# The ideal Bose gas in a box under gravity

A uniform gravitational field makes a gas denser at the floor of its container than at the top. For an ideal Bose gas this has two consequences, which we derive here: the condensation temperature rises, and the cusp of the heat capacity turns into a discontinuity. In a weak field both effects are proportional to the square root of the field strength.

## Premises and conventions

1. The gas consists of $N$ identical, non-interacting, non-relativistic bosons of mass $m$ in a single internal state. They occupy a rectangular box with hard walls, of base area $A$, height $L$ and volume $V=AL$. A particle at height $z$, with $0\le z\le L$, has the potential energy $mgz$. We write $w=mgL$.

2. The gas is in equilibrium at temperature $T$ and is described by the grand canonical ensemble, with the chemical potential $\mu$ chosen so that the mean particle number is $N$. The energy $U$ includes the potential energy. The heat capacity is $C=dU/dT$ at fixed $N$, $A$, $L$ and $g$, and $k$ is Boltzmann's constant.

3. The thermodynamic limit is taken by enlarging the box at fixed shape, with $N/V$ and $w$ held fixed. The one-particle ground state is kept as a separate term, and the sum over the other states is replaced by the phase-space integral $\int d^3r\,d^3p/(2\pi\hbar)^3$. Expansions in the field strength are made after this limit.

Two lengths enter the third premise, the thermal wavelength and the gravitational length:

$$
\lambda=\left(\frac{2\pi\hbar^2}{mkT}\right)^{1/2},\qquad
\ell=\left(\frac{\hbar^2}{2m^2g}\right)^{1/3}. \tag{1}
$$

With $z=\ell\xi$, the Schrödinger equation for the vertical motion becomes $-\psi''+\xi\psi=(E/mg\ell)\,\psi$ on $0<\xi<L/\ell$. At fixed $w$ we have $g\propto1/L$, so that $\ell/L\propto L^{-2/3}$ tends to zero. The lowest vertical states then occupy a layer with a thickness of order $\ell$ and have energies of order $mg\ell=w\ell/L$, which vanish in the limit. The lowest horizontal energies, of order $\hbar^2/mA$, vanish as well. The ground-state energy therefore tends to the potential energy at the floor, which is zero.

We use the dimensionless variables

$$
\alpha=-\frac{\mu}{kT}>0,\qquad y=\frac{w}{kT},
$$

and the Bose functions

$$
G_s(\alpha)=\sum_{j=1}^{\infty}\frac{e^{-j\alpha}}{j^s},\qquad
\frac{dG_s}{d\alpha}=-G_{s-1}(\alpha). \tag{2}
$$

Each $G_s$ is positive and decreasing. For $s>1$ its value at $\alpha=0$ is the Riemann zeta function $\zeta(s)$.

## Partition function, particle number and energy

For independent bosons with one-particle energies $E_i$, the grand partition function $\Xi$ obeys $\ln\Xi=-\sum_i\ln(1-e^{-\alpha-E_i/kT})$. With $\alpha$ and $T$ as independent variables,

$$
N=-\frac{\partial\ln\Xi}{\partial\alpha},\qquad
U=kT\,D\ln\Xi,\qquad
D\equiv T\left(\frac{\partial}{\partial T}\right)_{\alpha}. \tag{3}
$$

The ground-state term does not depend on $T$ at fixed $\alpha$. It contributes $N_0=1/(e^\alpha-1)$ to the particle number and nothing to the energy.

For the excited states we expand the logarithm as $-\ln(1-q)=\sum_j q^j/j$. All terms are positive, so the sum and the integrals may be interchanged:

$$
\ln\Xi_{\rm ex}=A\sum_{j=1}^\infty\frac{e^{-j\alpha}}{j}\int_0^L dz\,e^{-jmgz/kT}\int\frac{d^3p}{(2\pi\hbar)^3}\,e^{-jp^2/2mkT}.
$$

The Gaussian momentum integral equals $1/(j^{3/2}\lambda^3)$, and the sum over $j$ then gives $G_{5/2}(\alpha+mgz/kT)$. The remaining integral is an average over the height. With $u=mgz/kT$ we define

$$
F_s(\alpha,y)=\frac1y\int_0^y G_s(\alpha+u)\,du
=\frac{G_{s+1}(\alpha)-G_{s+1}(\alpha+y)}{y}, \tag{4}
$$

where the second form follows from (2). The logarithm of the partition function and the number of excited particles become

$$
\ln\Xi_{\rm ex}=\frac{V}{\lambda^3}F_{5/2}(\alpha,y),\qquad
N_{\rm ex}=\frac{V}{\lambda^3}F_{3/2}(\alpha,y). \tag{5}
$$

Before the height is integrated out, the second of these gives the density of excited particles, $n(z)=\lambda^{-3}G_{3/2}(\alpha+mgz/kT)$, which decreases upward. For $y\to0$ the average $F_s$ reduces to $G_s(\alpha)$, and (5) describes the field-free gas.

To take temperature derivatives we note that $\lambda^{-3}\propto T^{3/2}$ and $y\propto1/T$. Differentiating (4) gives $y\,\partial F_s/\partial y=G_s(\alpha+y)-F_s$. Hence

$$
D\left[\frac{V}{\lambda^3}F_s\right]=\frac{V}{\lambda^3}\left[\frac52F_s-G_s(\alpha+y)\right]. \tag{6}
$$

With $s=5/2$, equations (3) and (6) give the energy,

$$
U=kT\,\frac{V}{\lambda^3}\left[\frac52F_{5/2}-G_{5/2}(\alpha+y)\right]. \tag{7}
$$

We also need the response of $N_{\rm ex}$ to each of the two independent variables:

$$
B\equiv DN_{\rm ex}=\frac{V}{\lambda^3}\left[\frac52F_{3/2}-G_{3/2}(\alpha+y)\right],\qquad
K\equiv-\frac{\partial N_{\rm ex}}{\partial\alpha}=\frac{V}{\lambda^3}F_{1/2}. \tag{8}
$$

Both are positive. For $K$ this is evident, and for $B$ it follows because the average of a decreasing function exceeds its value at the upper end of the interval.

## The condition for condensation

Since $K>0$, the number of excited particles at a given temperature is largest at $\alpha=0$. This largest number, $(V/\lambda^3)F_{3/2}(0,y)$, is bounded by $(V/\lambda^3)\zeta(3/2)$ and so vanishes as $T\to0$. It increases with $T$ because $B>0$, and it grows without bound as $T\to\infty$. It therefore equals $N$ at a single temperature $T_c$, fixed by

$$
N=\frac{V}{\lambda_c^3}F_{3/2}(0,y_c),\qquad y_c=\frac{w}{kT_c}, \tag{9}
$$

where $\lambda_c$ is the thermal wavelength at $T_c$.

Above $T_c$ the equation $N_{\rm ex}=N$ has a solution $\alpha>0$, which goes continuously to zero as $T$ falls to $T_c$; the fraction $N_0/N$ vanishes in the thermodynamic limit. Below $T_c$ the excited states cannot hold all the particles, and the remainder occupies the ground state. Then $N_0$ is of order $N$, and $\alpha=\ln(1+1/N_0)$ tends to zero in the limit. Thus $\alpha=0$ throughout the condensed phase.

Without the field, (9) gives the reference temperature $T_c^0$. We measure the field strength against it:

$$
kT_c^0=\frac{2\pi\hbar^2}{m}\left[\frac{N}{V\zeta(3/2)}\right]^{2/3},\qquad
x=\frac{mgL}{kT_c^0}. \tag{10}
$$

In terms of $\tau=T_c/T_c^0$ we have $y_c=x/\tau$, and (9) reads

$$
\tau^{3/2}\,F_{3/2}(0,x/\tau)=\zeta(3/2). \tag{11}
$$

Because $F_{3/2}(0,y)<\zeta(3/2)$ for $y>0$, it follows that $\tau>1$ for every $x>0$: gravity raises the condensation temperature. The density profile shows why. Condensation begins when the density at the floor reaches $\zeta(3/2)/\lambda_c^3$, and by (9) and (11) this exceeds the mean density $N/V$ by the factor $\tau^{3/2}$.

## The Bose functions at small argument

A weak field, $x\ll1$, implies $y_c<x\ll1$, so we need $G_s$ near zero argument. Expanding the exponentials in (2) term by term would produce divergent sums. Instead we insert the Mellin representation of the exponential,

$$
e^{-j\alpha}=\frac{1}{2\pi i}\int\Gamma(\sigma)\,(j\alpha)^{-\sigma}\,d\sigma,
$$

taken upward along a vertical line with $\operatorname{Re}\sigma>\max(0,1-s)$. On this line the sum over $j$ converges absolutely, and

$$
G_s(\alpha)=\frac{1}{2\pi i}\int\Gamma(\sigma)\,\zeta(s+\sigma)\,\alpha^{-\sigma}\,d\sigma .
$$

Along vertical lines $\Gamma$ decays exponentially while $\zeta$ grows at most as a power, so the contour may be shifted to the left. For non-integer $s$ it crosses simple poles: that of $\zeta$ at $\sigma=1-s$, with residue 1, and those of $\Gamma$ at $\sigma=-r$ for $r=0,1,2,\dots$, with residues $(-1)^r/r!$. Collecting them gives the expansion for $\alpha\to0$,

$$
G_s(\alpha)=\Gamma(1-s)\,\alpha^{s-1}+\zeta(s)-\zeta(s-1)\,\alpha+O(\alpha^2).
$$

With $\Gamma(1/2)=\sqrt\pi$ and $\Gamma(-1/2)=-2\sqrt\pi$, the three cases we need are

$$
\begin{aligned}
G_{1/2}(\alpha)&=\sqrt{\pi/\alpha}+\zeta(1/2)+O(\alpha),\\
G_{3/2}(\alpha)&=\zeta(3/2)-2\sqrt{\pi\alpha}-\zeta(1/2)\,\alpha+O(\alpha^2),\\
G_{5/2}(\alpha)&=\zeta(5/2)+O(\alpha).
\end{aligned} \tag{12}
$$

The constants are $\zeta(1/2)$ = −1.460, $\zeta(3/2)$ = 2.612 and $\zeta(5/2)$ = 1.341. Averaging (12) over the interval from 0 to $y$, as prescribed by (4), gives

$$
\begin{aligned}
F_{1/2}(0,y)&=2\sqrt{\pi/y}+\zeta(1/2)+O(y),\\
F_{3/2}(0,y)&=\zeta(3/2)-\tfrac43\sqrt{\pi y}-\tfrac12\zeta(1/2)\,y+O(y^2),\\
F_{5/2}(0,y)&=\zeta(5/2)+O(y).
\end{aligned} \tag{13}
$$

## The shift of the condensation temperature

It is convenient to introduce a small parameter $\epsilon$ and a constant $b$:

$$
\epsilon=\frac{\sqrt{\pi x}}{\zeta(3/2)},\qquad b=-\frac{\zeta(1/2)\,\zeta(3/2)}{2\pi}.
$$

Inserting (13) with $y=x/\tau$ into (11) and dividing by $\zeta(3/2)$, we obtain

$$
\tau^{3/2}-\tfrac43\,\epsilon\,\tau+b\,\epsilon^2\tau^{1/2}=1+O(\epsilon^4).
$$

At $\epsilon=0$ the solution is $\tau=1$, and there the derivative of the left side with respect to $\tau$ is $3/2$. Since this is not zero, the solution can be expanded as $\tau=1+c_1\epsilon+c_2\epsilon^2+O(\epsilon^3)$. The terms of first and second order give

$$
\tfrac32c_1-\tfrac43=0,\qquad
\tfrac32c_2+\tfrac38c_1^2-\tfrac43c_1+b=0 .
$$

Hence $c_1=8/9$ and $c_2=2\kappa/3$, where $\kappa=8/9-b$ = 0.282. The result is

$$
\frac{T_c}{T_c^0}=1+\frac89\,\epsilon+\frac23\,\kappa\,\epsilon^2+O(\epsilon^3), \tag{14}
$$

or, to leading order in the field,

$$
\boxed{\,T_c=T_c^0\left[1+\frac89\,\frac{\sqrt{\pi x}}{\zeta(3/2)}+O(x)\right].} \tag{15}
$$

The square root comes from the term $-2\sqrt{\pi\alpha}$ in $G_{3/2}$: at the transition, the density falls below its value at the floor in proportion to $\sqrt z$ at small heights.

## The heat capacity

The energy (7) is a continuous function of $T$ and $\alpha$, and $\alpha$ is continuous at $T_c$, so the transition has no latent heat. The heat capacity follows from the chain rule:

$$
C=C_\alpha+\left(\frac{\partial U}{\partial\alpha}\right)_T\frac{d\alpha}{dT},\qquad
C_\alpha\equiv\left(\frac{\partial U}{\partial T}\right)_\alpha .
$$

By (3), $C_\alpha=k(D+D^2)\ln\Xi_{\rm ex}$. To evaluate it we use (6) together with

$$
D\left[\frac{V}{\lambda^3}G_{5/2}(\alpha+y)\right]=\frac{V}{\lambda^3}\left[\frac32G_{5/2}(\alpha+y)+y\,G_{3/2}(\alpha+y)\right],
$$

and find

$$
C_\alpha=k\,\frac{V}{\lambda^3}\left[\frac{35}{4}F_{5/2}-5\,G_{5/2}(\alpha+y)-y\,G_{3/2}(\alpha+y)\right]. \tag{16}
$$

This expression is continuous at $T_c$. Below $T_c$, where $\alpha$ stays at zero, it is the whole heat capacity.

Above $T_c$, the variable $\alpha$ changes so as to keep $N_{\rm ex}=N$. By (8) this requires $B\,dT/T-K\,d\alpha=0$, so that $d\alpha/dT=B/(KT)$. Interchanging the order of the derivatives in (3) gives $(\partial U/\partial\alpha)_T=-kT\,DN_{\rm ex}=-kTB$. Therefore

$$
C=\begin{cases}C_\alpha, & T<T_c,\\[4pt] C_\alpha-k\,B^2/K, & T>T_c.\end{cases} \tag{17}
$$

Let $C_+$ and $C_-$ be the limits of $C$ as $T_c$ is approached from above and from below, and define $\Delta C=C_+-C_-$. We substitute (8) into (17) and eliminate $V/\lambda_c^3$ with (9):

$$
\frac{\Delta C}{Nk}=-\frac{\left[\frac52F_{3/2}(0,y_c)-G_{3/2}(y_c)\right]^2}{F_{1/2}(0,y_c)\,F_{3/2}(0,y_c)}. \tag{18}
$$

No expansion in $x$ has been used in (18). By (4), $F_{1/2}(0,y_c)=[\zeta(3/2)-G_{3/2}(y_c)]/y_c$ is finite for $y_c>0$. The heat capacity thus jumps downward on heating through $T_c$ for every nonzero field.

For a weak field, put $\delta=\sqrt{\pi y_c}/\zeta(3/2)$. From (12) and (13), the three factors in (18) are

$$
\begin{aligned}
\tfrac52F_{3/2}-G_{3/2}&=\tfrac32\,\zeta(3/2)\left[1-\tfrac89\delta+O(\delta^2)\right],\\
F_{1/2}&=\frac{2\pi}{\zeta(3/2)\,\delta}\left[1-b\,\delta+O(\delta^2)\right],\\
F_{3/2}&=\zeta(3/2)\left[1-\tfrac43\delta+O(\delta^2)\right].
\end{aligned}
$$

The relative corrections combine to $(-\tfrac{16}{9}+b+\tfrac43)\delta=(b-\tfrac49)\delta$. By (14), $\delta=\epsilon\,\tau^{-1/2}=\epsilon\,[1-\tfrac49\epsilon+O(\epsilon^2)]$, which changes the coefficient to $b-\tfrac89=-\kappa$. Hence

$$
\frac{\Delta C}{Nk}=-\frac{9}{8\pi}\,\zeta(3/2)^2\,\epsilon\left[1-\kappa\,\epsilon+O(\epsilon^2)\right], \tag{19}
$$

or, to leading order in the field,

$$
\boxed{\,\Delta C=-\frac{9}{8\pi}\,\zeta(3/2)\,Nk\,\sqrt{\pi x}\;\left[1+O(\sqrt x)\right].} \tag{20}
$$

Equations (15) and (20) hold under premises 1 to 3 for $x\ll1$.

The height from which the heat capacity drops follows from (16). At $\alpha=0$ the bracket there is $\tfrac{15}{4}\zeta(5/2)+O(y)$, and division by (9) gives

$$
C_-=C_0\left[1+\tfrac43\epsilon+O(\epsilon^2)\right],\qquad
C_0=\frac{15\,\zeta(5/2)}{4\,\zeta(3/2)}\,Nk, \tag{21}
$$

where $C_0$ = 1.926 $Nk$ is the value at the transition without the field.

## From the cusp to the jump

The behaviour with and without the field is contained in one formula. When $\alpha$ and $y$ are both small, the leading term of $G_{1/2}$ in (12) gives

$$
F_{1/2}\simeq\frac{2\sqrt\pi}{y}\left(\sqrt{\alpha+y}-\sqrt\alpha\right)=\frac{2\sqrt\pi}{\sqrt{\alpha+y}+\sqrt\alpha}.
$$

To the same order $B\simeq3N/2$ and $V/\lambda^3\simeq N/\zeta(3/2)$, so the term subtracted in (17) is

$$
\frac{kB^2}{K}\simeq\frac{9\,\zeta(3/2)}{8\sqrt\pi}\,Nk\left(\sqrt{\alpha+y}+\sqrt\alpha\right). \tag{22}
$$

At $\alpha=0$ this reproduces (20). At $y=0$ it vanishes as $\alpha\to0$, so the field-free heat capacity is continuous.

To find the slopes of the field-free curve, put $t=T/T_c^0-1$. For $t>0$ the number equation is $G_{3/2}(\alpha)=\zeta(3/2)(1+t)^{-3/2}$, and (12) gives $\sqrt{\pi\alpha}=\tfrac34\zeta(3/2)\,t$ to first order. Thus $\alpha$ is of order $t^2$, and $C_\alpha=C_0(1+\tfrac32t)+O(t^2)$ on both sides of the transition. With (22), and with $\Theta$ the unit step function,

$$
C=C_0\left(1+\tfrac32t\right)-\frac{27}{16\pi}\,\zeta(3/2)^2\,Nk\,t\,\Theta(t)+O(t^2)\qquad(g=0).
$$

The slope $dC/dt$ changes from 2.89 $Nk$ to −0.777 $Nk$, so the maximum is a cusp.

The difference between the two cases can be traced to the one-particle density of states. Integrating the free-particle density of states over the accessible heights gives

$$
\begin{aligned}
\rho(E)&=\frac{A}{4\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\int_0^{\min(L,\,E/mg)}\sqrt{E-mgz}\;dz\\
&=\frac{V}{6\pi^2w}\left(\frac{2m}{\hbar^2}\right)^{3/2}\left[E^{3/2}-(E-w)^{3/2}\,\Theta(E-w)\right].
\end{aligned}
$$

A particle with $E<w$ cannot reach the ceiling, and in this range $\rho\propto E^{3/2}$ replaces the field-free law $\rho\propto E^{1/2}$. Differentiating the Bose occupation number with respect to $\alpha$ gives

$$
K=\int_0^\infty\frac{\rho(E)\,dE}{4\sinh^2\left[(\alpha+E/kT)/2\right]} .
$$

At $\alpha=0$ the integrand behaves as $\rho(E)(kT/E)^2$ at low energy. Without the field the integral diverges, and $d\alpha/dT=B/(KT)$ starts from zero at the transition. With the field it converges, $\alpha$ starts to rise with a finite slope, and $C$ jumps.

## Numerical illustration: rubidium-87 in orbit

Take $^{87}$Rb atoms, of mass 86.909 amu, on an orbiting platform. The residual acceleration, taken to be uniform and constant, is 10⁻⁶ times a terrestrial value of 9.81 m/s². We model the sample as an ideal gas in a cube with an assumed edge $L$ = 1 mm and an assumed atom number $N$ = 10⁹. The results below are those of this model, evaluated with the thermodynamic-limit formulas at its values of $N/V$ and $w$.

The mean density is 1.00 × 10¹² cm⁻³, and (10) gives $T_c^0$ = 18.49 nK. At this temperature $\lambda$ = 1.38 μm, and the gravitational length is $\ell$ = 30.1 μm. The two ratios that premise 3 sends to zero are $\lambda/L$ = 0.00138 and $\ell/L$ = 0.0301. The potential energy difference between ceiling and floor is $w/k$ = 0.103 nK, so that $x$ = 0.00555 and $\epsilon$ = 0.0505.

The table compares the expansions with the numerical solution of (11) inserted into (18).

| Evaluation | $(T_c-T_c^0)/T_c^0$ in percent | $\Delta C/Nk$ |
|---|---|---|
| Leading order, (15) and (20) | 4.491 | −0.1235 |
| With the next order, (14) and (19) | 4.539 | −0.1217 |
| Unexpanded, (11) and (18) | 4.538 | −0.1218 |

The leading-order results differ from the unexpanded ones by less than 2 percent of their values. A potential energy difference of 0.555 percent of $kT_c^0$ raises the condensation temperature of the model gas by 0.839 nK, to 19.33 nK. In place of the field-free cusp at 1.926 $Nk$, the heat capacity rises to $C_-$ = 2.056 $Nk$, by (16), and drops at the transition to $C_+$ = 1.934 $Nk$.

The two heat capacities nearly coincide below $T_c^0$, but where the field-free curve turns over in its cusp, the curve with the field goes on rising until it jumps downward at $T_c$ = 1.045 $T_c^0$. Both curves show (17) against $T/T_c^0$ at fixed $N/V$, for $x$ = 0.00555 and for $x=0$, evaluated with the small-argument series of the Bose functions carried beyond the terms in (12).

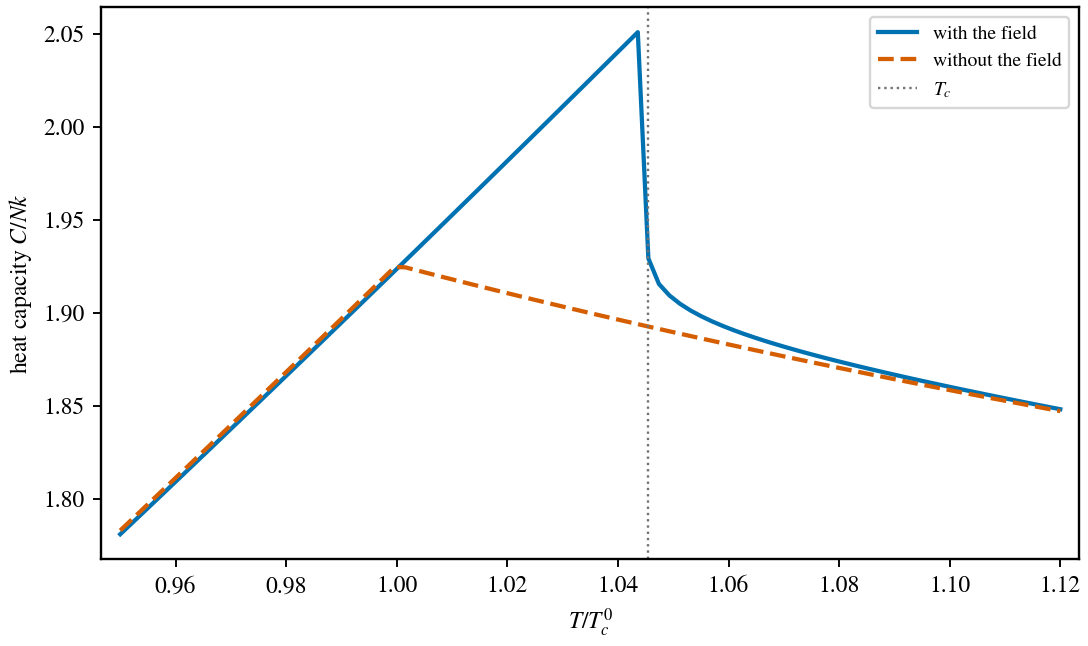

